Gauge independence of the self-energy and its spurious α(Zα)² terms

1. Premises and statement

We use ħ = c = 1, e² = 4πα and the metric (+,−,−,−). An electron of mass m moves in the local potential V(r) = −Zα/r of a fixed point nucleus, with Zα < 1. A photon four-momentum is k = (k₀, q), with ω = |q|, and γ·k stands for γ^μ k_μ. Let p be the momentum operator and Π = (ε − V, p). A bound state |a⟩ of energy ε and its Dirac adjoint satisfy

P|a⟩ = 0,  ⟨ā|P = 0,  P = γ·Π − m.

The photon propagator is −i d^μν/(k² + i0), with

d^μν = g^μν + k^μ b^ν + b^μ k^ν.

The covariant gauges have b^μ = (ξ − 1)k^μ/(2k²); ξ = 0 is the Landau gauge, ξ = 1 the Feynman gauge and ξ = 3 the Fried–Yennie gauge. The Coulomb gauge has b^μ = (k^μ − 2k₀n^μ)/(2ω²), with n = (1, 0, 0, 0).

The one-loop level shift, dimensionally regularised and with the mass counterterm δm fixed on the free mass shell, is

ΔE = −ie² ∫ d⁴k/(2π)⁴ (d_μν/k²) ⟨ā|γ^μ P_k⁻¹ γ^ν|a⟩ − δm⟨ā|a⟩.  (1)

Here P_k = exp(iq·r) P(ε − k₀) exp(−iq·r), where P(ε − k₀) is P with its energy lowered by k₀.

Expanding P_k⁻¹ in powers of V, at fixed |a⟩ and ε, splits ΔE into three parts. The zero-potential term ΔE₀ includes the mass counterterm, the one-potential term ΔE₁ is linear in V, and the many-potential term ΔE₂ collects all higher powers. The wave-function counterterm is a multiple of P and has zero expectation value. Its free part is assigned to ΔE₀ and its V part to ΔE₁, and its finite part is a convention.

For expansions in Zα ≪ 1 we take the 1s state, put ε = m + E, and define

D₀ = p²/2m − E,  D = D₀ + V.

On the large components P reduces to −D, and D|a⟩ = 0. In scaled units, 1/(mZα) for length and m(Zα)² for energy, the wave function is exp(−r)/√π, E = −1/2 and ⟨D₀⟩ = −⟨V⟩ = 1. In unscaled units, with a sum over j, a double commutator gives

⟨p_j D p_j⟩ = ½⟨∇²V⟩ = 2m³(Zα)⁴.  (2)

The result to be derived has three parts.

(i) ΔE is the same in all the gauges above, to all orders in Zα.

(ii) At order α(Zα)²m the mass-subtracted self-energy operator is

Σ = (α/π) η D ln(2D/m),  (3)

with η = (3 − ξ)/2 in a covariant gauge and η = 0 in the Coulomb gauge. We fix the finite part of the wave-function counterterm by requiring that no further term linear in D appear in (3). With U = (α/π)(Zα)²m and L = 2 ln(Zα), the three terms at this order are ΔEₙ = ηUCₙ, where

C₀ = L + 2 ln 2 − 1/2,
C₁ = −L − 10 ln 2 + 5,
C₂ = 8 ln 2 − 9/2.  (4)

(iii) These terms are spurious: their sum vanishes, and the shift begins two powers of Zα later,

ΔE = U(Zα)²F,  F = −(4/3)L + O(1).  (5)

2. First derivation: current conservation and the resolvent

Gauge independence

A local potential commutes with exp(iq·r), so the exponentials in P_k shift p to p − q and leave V unchanged. Hence

γ·k = P − P_k,  (6)

which is current conservation in operator form. Since P annihilates the state on either side,

⟨ā|γ·k P_k⁻¹ = −⟨ā|,  P_k⁻¹ γ·k|a⟩ = −|a⟩.

The electron propagator therefore cancels from both terms that contain b. Their contribution to the integral in (1) is

2ie² ⟨ā|γ^μ|a⟩ ∫ d⁴k/(2π)⁴ b_μ(k)/k².

In each of our gauges b is odd under k → −k, so the regularised integral is zero. The same argument with V = 0 shows that δm does not depend on b. This proves (i).

The operator at order α(Zα)²m

Choose K with m(Zα)² ≪ K ≪ m, and consider first photons with ω < K and intermediate states of positive energy. To leading order γ⁰ acts as 1, while the spatial γ matrices are of the order of the velocity v ∼ Zα. The recoil terms q·p/m and ω²/2m are smaller than ω by factors v and ω/m. Thus P_k⁻¹ becomes −1/(D + k₀ − i0), and the leading contribution comes from d₀₀.

In a covariant gauge

d₀₀/k² = 1/(k₀² − ω²) + (ξ − 1)k₀²/(k₀² − ω²)².

We close the k₀ contour in the lower half-plane, where it encloses the pole at k₀ = ω. After the angular integration this soft part is

Σ_soft = (2α/π) ∫₀^K dω ω² Res[(d₀₀/k²)/(D + k₀)]
= (α/π) ∫₀^K dω [ω/(D + ω) + ½(ξ − 1)ωD/(D + ω)²].

For K ≫ D the integration gives

Σ_soft = (α/π)[K + ½(3 − ξ) D ln(D/K) − ½(ξ − 1)D].  (7)

In the Coulomb gauge d₀₀/k² = −1/ω² does not depend on k₀. The symmetric k₀ integral of 1/(D + k₀ − i0) equals iπ whatever the value of D, so no logarithm of D arises. The spatial components carry two factors of v and do not contribute at this order.

All remaining contributions have energy denominators of order K or larger and can be expanded in p, E and V. Through order (Zα)² they consist of a constant and multiples of p², E and V. The mass-subtracted self-energy vanishes for a free electron at D₀ = 0. The constant therefore cancels that of the soft part, and p² and E occur in the combination D₀. A constant potential is equivalent to a shift of ε, so V has the same coefficient as D₀.

What is left of these contributions is a multiple of D. Our choice of counterterm removes the linear terms and replaces K by m/2 in the logarithm of (7). This gives (3), with the stated values of η.

The three terms

In scaled units m/2 becomes μ = 1/[2(Zα)²]. With R = (D + ω)⁻¹ and K → ∞,

D ln(D/μ) = ∫₀^K dω (ωR − 1) + D ln(K/μ).  (8)

Write R = R₀ − R₀VR₀ + R₂, where R₀ = (D₀ + ω)⁻¹ and R₂ contains two or more potentials. Since ⟨R⟩ = 1/ω and ⟨D⟩ = 0, the expectation value of (8) vanishes:

C₀ + C₁ + C₂ = 0.  (9)

To find the separate terms we need u = R₀ exp(−r). With κ = √(1 + 2ω) it obeys (−½∇² + ½κ²)u = exp(−r), and the regular, decaying solution is

u = exp(−r)/ω − [exp(−r) − exp(−κr)]/(ω²r).

Introduce t = (κ − 1)/(κ + 1), so that

ω = 2t/(1 − t)²,  dω/ω = (1 + t) dt/[t(1 − t)].

The radial integrals are elementary, apart from the Frullani integral ∫₀^∞ dr [exp(−r) − exp(−κr)]²/r = −ln(1 − t²). They give

⟨R₀⟩ = 4∫₀^∞ r² exp(−r) u dr = 1/ω − t(2 − t)/ω²,

⟨R₀VR₀⟩ = −4∫₀^∞ r u² dr = −1/ω² + 4t/ω³ + 4 ln(1 − t²)/ω⁴.

Let T be the value of t at ω = K, so that (1 − T)² → 2/K. The zero-potential part of (8) is

C₀ = −∫₀^T dt (2 − t)(1 + t)/(1 − t) + ln(K/μ).

The integral equals −2 ln(1 − T) + T²/2, which tends to ln(K/2) + 1/2. Hence C₀ = ln(2/μ) − 1/2 = L + 2 ln 2 − 1/2.

For the many-potential part,

⟨R₂⟩ = 1/ω − ⟨R₀⟩ + ⟨R₀VR₀⟩ = [(1 − t)²/ω²][1 + (1 − t)² ln(1 − t²)/t²].

Its integral converges without a cutoff:

C₂ = ∫₀^∞ ω⟨R₂⟩ dω = ∫₀¹ dt [1/t − t + (1/t³ − 2/t² + 2 − t) ln(1 − t²)].

Expanding the logarithm and summing term by term gives, on the interval from 0 to 1,

∫[1/t + ln(1 − t²)/t³] dt = −1/2,  ∫ln(1 − t²) dt/t² = −2 ln 2,
∫ln(1 − t²) dt = 2 ln 2 − 2,  ∫t ln(1 − t²) dt = −1/2.

Thus C₂ = 8 ln 2 − 9/2, and (9) supplies C₁ = −L − 10 ln 2 + 5. This proves (ii).

The surviving order

By (i) we may evaluate the total in the Coulomb gauge. Soft transverse photons couple through p/m, and the average over their directions gives a factor 2/3. Their contribution is

−(2α/3πm²) ∫₀^K ω dω ⟨p_j (D + ω)⁻¹ p_j⟩ = (2α/3πm²)[−K⟨p²⟩ + ⟨p_j D ln(K/D) p_j⟩].

The first term is present for a free electron and is removed with the mass. In the expanded remainder, terms without a derivative of V vanish on |a⟩, as they do for a constant potential. The lowest scalar terms with a derivative are ∇²V/m² and σ·(∇V × p)/m², where σ denotes the Pauli matrices; both count as (Zα)⁴m.

The total is independent of K, so the remainder replaces K in the logarithm by its own scale m. With D of order m(Zα)² the logarithm is −L + O(1), and (2) gives (5).

3. Second derivation: gauge phases and propagation in imaginary time

Gauge independence

Let G(x, y) be the electron Green function in Euclidean space-time, and τ the time between its end points. It is the average, over the Gaussian photon field A, of the Green function G[A] in a fixed field. In the Feynman gauge

⟨A_μ(x)A_ν(y)⟩ = δ_μν/[4π²(x − y)²],

with spectrum δ_μν/k_E², where k_E² = k₄² + ω². For the ground state, at order α and large τ,

exp(ετ)⟨a|G(τ)|a⟩ = 1 − τΔE + terms growing more slowly than τ.  (10)

Every other gauge is reached by adding a gradient ∂_μχ to A. For a covariant gauge, χ is an independent Gaussian field with spectrum (ξ − 1)/k_E⁴; the result at order α is linear in ξ and so extends to ξ < 1. For the Coulomb gauge, χ = −∇⁻²∇·A, with spectrum 1/(ω²k_E²).

A local potential commutes with a position-dependent phase, so

G[A + ∂χ](x, y) = exp[−ieχ(x)] G[A](x, y) exp[ieχ(y)].

Let f(x − y) = ⟨χ(x)χ(y)⟩. The terms quadratic in χ multiply G by 1 + e²[f(x − y) − f(0)]. When τ is much larger than the size of the orbit, the spatial separation in f can be set to zero. The k₄ integration turns 1/k_E² into exp(−ωτ)/(2ω) and 1/k_E⁴ into (1 + ωτ)exp(−ωτ)/(4ω³). Differentiating with respect to τ and integrating with the measure ω²dω/(2π²), we find

df/dτ = −(ξ − 1)/(8π²τ)  (covariant),
df/dτ = −1/(4π²τ)  (Coulomb).

The gauge factor is therefore

1 − (α/π)(λ ln τ + constant),  (11)

with λ = (ξ − 1)/2 in a covariant gauge and λ = 1 in the Coulomb gauge.

In the Coulomb gauge χ is also correlated with the spatial components of A. At time separation s and spatial separation r this correlation is proportional to ∫d³q q_j exp(iq·r − ωs)/ω³, which falls as r_j/s² for s ≫ r. One of its ends is fixed at an end point of the electron line, and the integral over the other end stays bounded as τ → ∞.

Neither this cross term nor (11) contains a term linear in τ. By (10), ΔE is unchanged, which proves (i).

The operator at order α(Zα)²m

Over intervals s ≫ 1/m the electron is described by nonrelativistic paths r(τ). Their sum gives exp(−τD) once the factor exp(−ετ) is removed. Each path carries the phase exp(−ie∫A_μ dx_μ). The spin couples with a further factor 1/(ms) at each vertex, which is of order (Zα)² on the time scale of the binding.

Averaging the phase in the Feynman gauge multiplies the weight of a path by

1 − (α/π) ∫∫ dτ₁dτ₂ (1 + v₁·v₂)/(s² + |Δr|²).  (12)

Here s = τ₁ − τ₂ > s₀, v₁ and v₂ are the velocities at the two times, and Δr is the displacement between them. We choose 1/m ≪ s₀ ≪ 1/[m(Zα)²]. Shorter intervals are represented by terms local in time: a mass, a normalisation, and operators with derivatives of V that begin at order (Zα)⁴m.

At zeroth order in the velocity the double integral is the same for every path:

∫(τ − s) ds/s², from s₀ to τ, equals τ/s₀ − 1 − ln(τ/s₀).

The term linear in τ is absorbed in the mass, leaving (α/π) ln τ and a constant in (12). The Coulomb cross term contains one velocity and one displacement, so it is of second order in v. Including (11), we obtain the coefficient η = 1 − λ for the logarithm. This is (3 − ξ)/2 in a covariant gauge and zero in the Coulomb gauge.

With γ_E denoting Euler's constant, we choose the normalisation so that

exp(ετ)G(τ) = exp(−τD){1 + (α/π)η[ln(mτ/2) + γ_E]}.

Displace E slightly below the level, so that D > 0, and integrate over τ. Since ∫₀^∞ exp(−τD) ln τ dτ = −(ln D + γ_E)/D, the result is

D⁻¹ − (α/π)η D⁻¹ ln(2D/m).

Comparison with the Dyson expansion D⁻¹ − D⁻¹ΣD⁻¹ gives (3), in which E can now return to the level. For Zα ≪ 1 the sum over slow paths, exp(−τD), keeps all powers of V, so the expansion of (3) in V is the potential expansion at order α(Zα)²m.

The three terms

We work in momentum space, in scaled units, with ρ = 1 + p². Then D₀ = ρ/2, the argument of the logarithm in (3) becomes (Zα)²ρ, and the radial wave function is √(32/π)/ρ². The beta integral and its derivative with respect to the power of ρ give, on the interval from 0 to ∞,

∫p² dp/ρ³ = π/16,  ∫p² ln ρ dp/ρ³ = (π/16)(2 ln 2 − 1/2),
∫dp/ρ³ = 3π/16,  ∫ln ρ dp/ρ³ = (3π/16)(2 ln 2 − 7/6).  (13)

The zero-potential coefficient follows at once:

C₀ = (16/π) ∫₀^∞ p²(L + ln ρ) dp/ρ³ = L + 2 ln 2 − 1/2.

The first-order change of a function of D₀ has matrix elements equal to those of V times the divided difference of the function. The s-wave kernel of V is −ℓ/(πpp′), with ℓ = ln|(p + p′)/(p − p′)|. Hence

C₁ = −L − (32/π²) ∫∫ dp dp′ [pp′ℓ/(ρ²ρ′²)] (ρ ln ρ − ρ′ ln ρ′)/(ρ − ρ′).

Taken as principal values (PV), the two halves of the divided difference contribute equally, so

C₁ = −L − (64/π²) ∫₀^∞ dp (p ln ρ/ρ) J(p),
J(p) = PV ∫₀^∞ dp′ p′ℓ/[ρ′²(ρ − ρ′)].

Use the partial fractions

1/[ρ′²(ρ − ρ′)] = 1/(ρρ′²) + 1/(ρ²ρ′) + 1/[ρ²(ρ − ρ′)].

The integral ∫₀^∞ p′ℓ dp′/(p′² + β²) = π arctan(p/β) and its β derivative at β = 1 give π arctan p for the weight 1/ρ′ and πp/(2ρ) for the weight 1/ρ′². For the weight 1/(ρ − ρ′), put p′ = pz and fold z > 1 onto z < 1 by z → 1/z. This gives −∫₀¹ ln[(1 + z)/(1 − z)] dz/z = −π²/4. Therefore

J(p) = (π/ρ²)(p/2 + arctan p − π/4),

C₁ = −L − (64/π) ∫₀^∞ dp (p ln ρ/ρ³)(p/2 + arctan p − π/4).

By (13), the first term of the last integral is (π/32)(2 ln 2 − 1/2). Integration by parts turns the second into ∫(ln ρ/4 + 1/8) dp/ρ³ = (π/32)(3 ln 2 − 1). The third is −π/32. Their sum is (π/64)(10 ln 2 − 5), so C₁ = −L − 10 ln 2 + 5.

Since D ln D vanishes on the state with D = 0, the many-potential coefficient is C₂ = −C₀ − C₁ = 8 ln 2 − 9/2. This proves (ii).

The surviving order

The integrand of (12) is even in the velocities, and its second-order part is v₁·v₂/s² − |Δr|²/s⁴. In the ground state the mean square displacement is

W(s) = 2⟨r_j[1 − exp(−sD)]r_j⟩,

and the mean of v₁·v₂ is W″(s)/2. The term of (12) linear in τ then gives the shift

(α/π) ∫ ds [W″/(2s²) − W/s⁴].

For short intervals, the commutator [D, r_j] = −ip_j/m gives

W = 3s/m − s²⟨p²⟩/m² + s³⟨p_j D p_j⟩/(3m²) + …

The first term yields a constant independent of the state, which belongs to the mass. The second cancels in the integrand. The third yields (2α/3πm²)⟨p_j D p_j⟩∫ds/s.

W saturates for s beyond 1/[m(Zα)²], which ends the logarithm there. The local terms replace the lower limit s₀ by 1/m, because the total is independent of s₀. The logarithm is thus −L + O(1), and (2) again gives (5).

4. The 1s state of Mg¹¹⁺

For Z = 12 we have Zα = 0.0876. The scale of the spurious terms is U = 9.10 eV, while that of the shift is U(Zα)² = 0.0698 eV. The coefficients (4) are C₀ = −3.98, C₁ = 2.94 and C₂ = 1.05. At order α(Zα)²m the three terms are as follows.

Feynman gauge (η = 1): ΔE₀ = -36.3 eV, ΔE₁ = 26.8 eV, ΔE₂ = 9.5 eV.

Landau gauge (η = 3/2): ΔE₀ = -54.4 eV, ΔE₁ = 40.1 eV, ΔE₂ = 14.3 eV.

Fried–Yennie and Coulomb gauges (η = 0): all three vanish.

The logarithmic term of the surviving shift (5) is 0.453 eV. In the Feynman gauge the zero-potential term is 80 times as large in magnitude.

A relative error δ in the spurious part of ΔEₙ changes F by an amount of magnitude δ|ηCₙ|/(Zα)², where (Zα)⁻² = 130. For the zero-potential term in the Feynman gauge the factor multiplying δ is 520, and keeping its error in F below 10⁻⁴ requires δ < 1.9 × 10⁻⁷. For η = 0 this source of error is absent.

The nuclear charge Z is varied in the figure, which compares the magnitudes |Cₙ|/(Zα)² of the three spurious terms in the Feynman gauge (η = 1) with the logarithmic term −(4/3)L of F; the vertical line marks Z = 12. Towards small Z the spurious terms grow as (Zα)⁻², apart from logarithms, although their sum remains zero, while the surviving term grows only logarithmically. The cancellation is therefore most severe for the lightest ions.

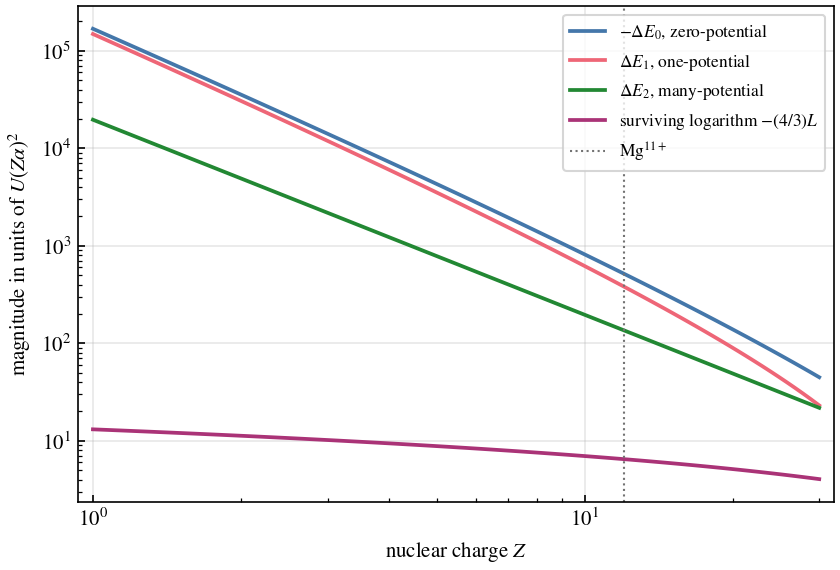

A different finite counterterm adds a multiple of U to ΔE₀ and subtracts it from ΔE₁. It leaves ΔE₂ unchanged, so no choice of that counterterm removes the spurious many-potential term in the Feynman gauge. For η = 0, the separate vanishing of ΔE₀ and ΔE₁ at this order rests on the convention adopted in (3).

5. What each route assumes

Both routes assume one photon loop, a static local potential, mass renormalisation on the free mass shell and a regularisation that respects gauge invariance. Neither expands in Zα to prove (i). For (ii) and (iii), both assume Zα ≪ 1 and use the Schrödinger 1s state of a point nucleus.

The first route uses locality in (6). A nonlocal potential would add γ⁰[exp(iq·r)V exp(−iq·r) − V] to P − P_k, and that term would remain after the Dirac equation is applied. The route also needs the states on both sides to be annihilated by the same P, and b to be odd in k. Its proof of (i) therefore holds for the diagonal element in any bound state, in the covariant and Coulomb gauges. Its expansion assumes a separation of photon energies at K, with a remainder expandable in p, E and V. It computes C₀ and C₂ directly and obtains C₁ from their sum.

The second route uses locality to move the gauge phase to the end points of the electron line. It reads the shift from long imaginary times, and takes the ground state so that no lower level dominates that limit. It needs the end-point terms to grow more slowly than τ, as shown above for the covariant and Coulomb gauges. Its expansion assumes slow paths and a separation of time intervals at s₀, with the short intervals represented by local terms. It computes C₀ and C₁ directly and obtains C₂ from their sum.

The C₂ integrated in the first route and the C₁ integrated in the second add up to −C₀. The cancellation at order α(Zα)²m is thus also obtained from three separately evaluated integrals.